\section*{The ceiling on isolated dopants when placement is not random}

\subsection*{1. Where randomness enters}

Consider a crystal of $N$ equivalent sites, a fraction $c$ of which hold a substitutional dopant, with $0<c<1$. Set $n_i=1$ if site $i$ holds a dopant and $n_i=0$ otherwise. Angle brackets denote an average over arrangements, so that $\langle n_i\rangle=c$. Each site has a \emph{shell} of $z$ excluded neighbours, and $j$ lies in the shell of $i$ whenever $i$ lies in the shell of $j$. Two such sites form a \emph{shell pair}. The boundaries are periodic, and the crystal is large enough for a shell to have the same geometry as in the infinite lattice.

The activity rule is a premise throughout: a dopant is active if its shell holds no other dopant, and inactive otherwise. For a central site $0$ with shell $S$, define
\begin{equation}
A=n_0\prod_{j\in S}(1-n_j),\qquad f=\langle A\rangle .
\label{eq:A}
\end{equation}
The variable $A$ equals 1 if the central site holds an active dopant and 0 if it does not. Hence $f$ is the number of active dopants per lattice site.

\paragraph{Predict.} What must be assumed to write $f$ in terms of $c$ and $z$ alone?

\medskip
Equation~\eqref{eq:A} holds for any distribution of dopants, but it contains the average of a product of $z+1$ factors. Random placement means that the $n_i$ are independent, and then the average of the product is the product of the averages. With a subscript 0 marking random placement,
\begin{equation}
f_0(c)=c(1-c)^z .
\label{eq:random}
\end{equation}
This factorisation is the step at which the assumption enters. The rest is calculus. The derivative of $\ln f_0$ is $1/c-z/(1-c)$, which decreases with $c$ and passes through zero once. The position and height of the maximum are therefore
\begin{equation}
c_0=\frac{1}{z+1},\qquad f_{0,\max}=\frac{z^z}{(z+1)^{z+1}} .
\label{eq:ceiling}
\end{equation}
We now keep the activity rule and drop the independence.

\subsection*{2. A model with correlated placement}

Let two dopants on a shell pair have an interaction energy $u$, the same for all shell pairs, and let more distant dopants not interact. Positive $u$ means repulsion and negative $u$ attraction. Assume that the arrangement reaches equilibrium at a temperature $T$ during growth and is frozen afterwards. With a dopant chemical potential $\mu$, an arrangement has the probability
\begin{equation}
P\propto\exp\Big(\frac{\mu}{k_BT}\sum_i n_i-\theta\sum_{(ij)}n_in_j\Big),
\qquad \theta=\frac{u}{k_BT},
\label{eq:gibbs}
\end{equation}
where $k_B$ is Boltzmann's constant and the sum over $(ij)$ counts each shell pair once. At $\theta=0$ the probability factorises over the sites, which is random placement. We seek the term of first order in $\theta$.

\paragraph{Predict.} If repulsion is switched on at fixed $\mu$, does the change in $f$ measure the effect of correlation at a given doping level?

\medskip
It does not, because the repulsion also changes the number of dopants. To compare crystals of the same composition, $\mu$ has to be adjusted. Introduce the deviations $s_i=n_i-c$, for which $n_in_j=s_is_j+c(n_i+n_j)-c^2$. Each site belongs to $z$ shell pairs and there are $Nz/2$ pairs in all, so
\begin{equation}
\sum_{(ij)}n_in_j=Q+zc\sum_i n_i-\frac{Nzc^2}{2},
\qquad Q=\sum_{(ij)}s_is_j .
\end{equation}
The constant drops out on normalisation. The term proportional to $\sum_i n_i$ is absorbed by the choice
\begin{equation}
\frac{\mu}{k_BT}=\ln\frac{c}{1-c}+zc\,\theta .
\label{eq:mu}
\end{equation}
Equation~\eqref{eq:gibbs} then becomes the random distribution at concentration $c$, multiplied by $e^{-\theta Q}$ and normalised again. Independence and $\langle s_i\rangle_0=0$ give $\langle Q\rangle_0=0$, so the normalisation has no first-order term. For any function $X$ of the occupations,
\begin{equation}
\langle X\rangle=\frac{\langle Xe^{-\theta Q}\rangle_0}{\langle e^{-\theta Q}\rangle_0}
=\langle X\rangle_0-\theta\sum_{(ij)}\langle Xs_is_j\rangle_0+O(\theta^2).
\label{eq:expand}
\end{equation}

One rule shortens this sum. If $X$ does not depend on one of the two sites of a pair, the deviation at that site averages to zero by itself, and the pair contributes nothing. Apply the rule to $X=n_k$. Every pair contains a site other than $k$, so $\langle n_k\rangle=c+O(\theta^2)$. The choice~\eqref{eq:mu} thus holds the composition fixed to the order we need.

\subsection*{3. A tempting shortcut}

Take $X=n_in_j$ for a shell pair. By the rule, the single surviving term in Eq.~\eqref{eq:expand} is that of the pair itself. Since $\langle n_is_i\rangle_0=c(1-c)$, the number of dopant pairs relative to its random value is
\begin{equation}
g=\frac{\langle n_in_j\rangle}{c^2}=1-\theta(1-c)^2+O(\theta^2).
\label{eq:g}
\end{equation}
Given a dopant at the centre, each shell site therefore holds a dopant with probability $cg$. Putting this probability into the product of Eq.~\eqref{eq:random} suggests
\begin{equation}
f_{\mathrm{short}}=c(1-cg)^z=f_0\left[1+\theta zc(1-c)\right]+O(\theta^2).
\label{eq:short}
\end{equation}

\paragraph{Predict.} Is Eq.~\eqref{eq:short} the complete first-order result? Look for a place where it still assumes independence.

\medskip
Raising $1-cg$ to the power $z$ treats the shell sites as independent of one another. But two sites in the shell of the centre can themselves form a shell pair. For such a pair, Eq.~\eqref{eq:g} gives the probability that neither site holds a dopant as
\begin{equation}
\langle(1-n_i)(1-n_j)\rangle=1-2c+c^2g=(1-c)^2(1-\theta c^2)+O(\theta^2).
\label{eq:empty}
\end{equation}
At fixed composition, repulsion makes it less likely that both sites are filled, and by the same amount less likely that both are free of dopants. This effect is also of first order in $\theta$, and the shortcut omits it.

\subsection*{4. The first correction}

Let $m$ be the number of shell pairs that have both ends inside $S$. Now take $X=A$ in Eq.~\eqref{eq:expand}. Wherever $A$ is nonzero, the centre is filled and the shell is free of dopants, so
\begin{equation}
As_0=(1-c)A,\qquad As_j=-cA\quad(j\in S).
\end{equation}

\paragraph{Predict.} Sort the pairs of the crystal into three classes. What does each contribute to $\langle AQ\rangle_0$, and with which sign?

\medskip
Pairs with an end outside the centre and its shell contribute nothing, by the rule of Section~2. Each of the $z$ pairs that join the centre to a shell site contributes $-c(1-c)f_0$. Each of the $m$ pairs within the shell contributes $+c^2f_0$. Inserting the sum into Eq.~\eqref{eq:expand} gives
\begin{equation}
f=c(1-c)^z\left[1+\theta\,b(c)\right]+O(\theta^2),
\qquad b(c)=zc(1-c)-mc^2 .
\label{eq:main}
\end{equation}
The first term of $b$ reproduces the shortcut. The second amounts to one factor $1-\theta c^2$, as in Eq.~\eqref{eq:empty}, for each pair within the shell. The random result depends on the lattice through $z$ alone, whereas its first correction needs the second geometric number $m$.

\subsection*{5. What happens to the ceiling}

\paragraph{Predict.} The maximum moves when $\theta$ is switched on. Must its new position be found before its new height?

\medskip
It need not. The slope of $f_0$ vanishes at $c_0$, so a displacement of order $\theta$ changes the height by an amount of order $\theta^2$. The first-order change follows from evaluating $b$ at $c_0=1/(z+1)$:
\begin{equation}
f_{\max}=\frac{z^z}{(z+1)^{z+1}}\left(1+K_f\theta\right)+O(\theta^2),
\qquad K_f=\frac{z^2-m}{(z+1)^2}.
\label{eq:height}
\end{equation}
A shell of $z$ sites contains at most $z(z-1)/2$ pairs, so $K_f$ is positive. To first order, repulsion raises the ceiling and attraction lowers it. It follows that Eq.~\eqref{eq:ceiling} is a bound for random placement which a weakly repelling arrangement exceeds.

For the position, set the derivative of $\ln f=\ln f_0+\theta b$ to zero at $c_0+\delta c$. To first order this reads $(\ln f_0)''\,\delta c+\theta b'=0$, where primes denote derivatives with respect to $c$, taken at $c_0$:
\begin{equation}
(\ln f_0)''=-\frac{(z+1)^3}{z},\qquad b'=\frac{z(z-1)-2m}{z+1}.
\end{equation}
Solving for $\delta c$ gives
\begin{equation}
c_{\max}=\frac{1+K_c\theta}{z+1}+O(\theta^2),
\qquad K_c=\frac{z\left[z(z-1)-2m\right]}{(z+1)^3}.
\label{eq:position}
\end{equation}
Equations~\eqref{eq:height} and~\eqref{eq:position} rest on the activity rule, on equilibrium with a single pair energy confined to the shell, and on an expansion for $|\theta|\ll1$.

\subsection*{6. Counting pairs for phosphorus in germanium}

Model Ge:P as a diamond lattice in which the $z=16$ excluded sites are the 4 first and the 12 second neighbours. Measure coordinates in quarters of the cubic cell edge. The first neighbours of the origin are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, at squared distance 3. The second neighbours are $(\pm2,\pm2,0)$ and its permutations, at squared distance 8. Two sites form a shell pair if their squared separation is 3 or 8.

\paragraph{Predict.} Find $m$ by counting three kinds of pair: first with first, first with second, and second with second.

\medskip
Any two first neighbours have squared separation 8, which gives 6 pairs. The site $(1,1,1)$ is bonded to $(2,2,0)$, $(2,0,2)$ and $(0,2,2)$, and its squared distance from the other second neighbours is 11 or 19. The four first neighbours thus give $4\times3=12$ pairs of the second kind. The site $(2,2,0)$ pairs with the four second neighbours $(2,0,\pm2)$ and $(0,2,\pm2)$, which gives $12\times4/2=24$ pairs of the third kind. Therefore
\begin{equation}
m=6+12+24=42,\qquad K_f=0.740,\qquad K_c=0.508.
\end{equation}
The shortcut corresponds to setting $m=0$ and would give $K_f=0.886$. It overstates the first correction to the ceiling by 19.6\,\%.

\subsection*{7. The size of the correction}

For random placement, Eq.~\eqref{eq:ceiling} puts the maximum at a phosphorus fraction of 5.88\,\%. There 2.23\,\% of all sites hold an active donor, which is 37.9\,\% of the phosphorus atoms.

For the correlated case take an assumed freezing temperature of 700~K and an assumed pair energy of magnitude 10~meV, with either sign. The numbers that follow belong to this model and are not measured properties of Ge:P. The thermal energy is $k_BT=60.3$~meV, so $|\theta|=0.166$.

\paragraph{Predict.} Phosphorus occupies a small fraction $c_0$ of the sites. Is the relative change of the ceiling of order $c_0\theta$ or of order $\theta$?

\medskip
It is of order $\theta$. Each shell site contributes a term of order $c_0\theta$, but there are $z$ of them, and at the maximum a random shell holds on average $zc_0=0.941$ dopants. Equations~\eqref{eq:height} and~\eqref{eq:position} give these first-order values:

\begin{center}
\begin{tabular}{lccc}
\hline
Placement & $u$ (meV) & $c_{\max}$ (\%) & $f_{\max}$ (\%)\\
\hline
attractive & $-10$ & 5.39 & 1.96\\
random & 0 & 5.88 & 2.23\\
repulsive & $+10$ & 6.38 & 2.50\\
\hline
\end{tabular}
\end{center}

The ceiling changes by 12.3\,\% of its random value, and the best phosphorus fraction by 8.42\,\% of its random value. Both rise for repulsion and fall for attraction. Conversely, the first-order change of the ceiling stays below 5\,\% as long as $|u|$ is below 4.07~meV at the assumed temperature.

The first-order result, Eq.~\eqref{eq:main}, also gives the curves around these maxima, and the figure shows $f$ against $c$ for random placement and for $u=\pm10$~meV, with $T=700$~K, $z=16$ and $m=42$. Repulsion lifts the maximum above the random ceiling and moves it to the right of $c_0$, while attraction lowers it and moves it to the left. The shortcut of Eq.~\eqref{eq:short}, drawn to first order for repulsion, agrees with Eq.~\eqref{eq:main} at small $c$ but lies too high near and beyond the maximum, because it omits the pairs within the shell.

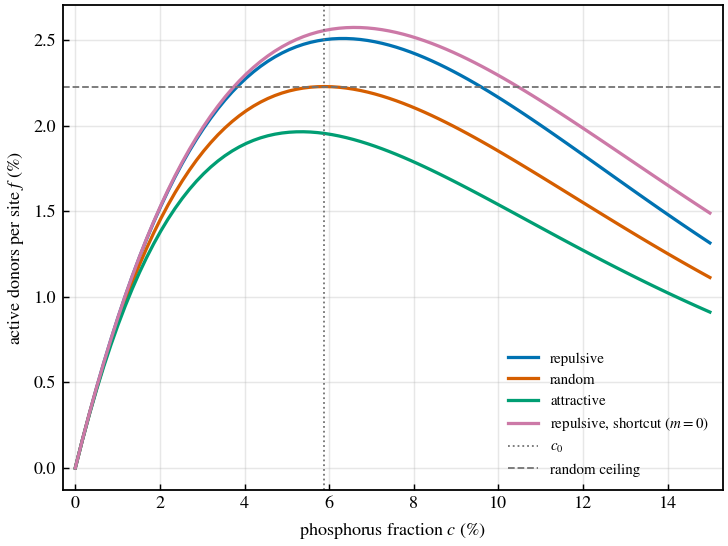

\paragraph{Predict.} Suppose that $u$ and $T$ are unknown, but a count at $c=c_0$ finds 10\,\% more phosphorus shell pairs than random placement would give. Does that fix the correction?

\medskip
Within the model it does, because the pair excess and the change of the ceiling are both proportional to $\theta$. At $c_0$, Eq.~\eqref{eq:g} gives $g-1=-\theta z^2/(z+1)^2$. Eliminating $\theta$ from Eq.~\eqref{eq:height} leaves, to first order,
\begin{equation}
\frac{f_{\max}-f_{0,\max}}{f_{0,\max}}=-\Big(1-\frac{m}{z^2}\Big)(g-1).
\end{equation}
For the 16-site shell the factor $1-m/z^2$ is 0.836. The stated pair excess lowers the ceiling by 8.36\,\% of its random value, from 2.23\,\% to 2.04\,\% of the lattice sites.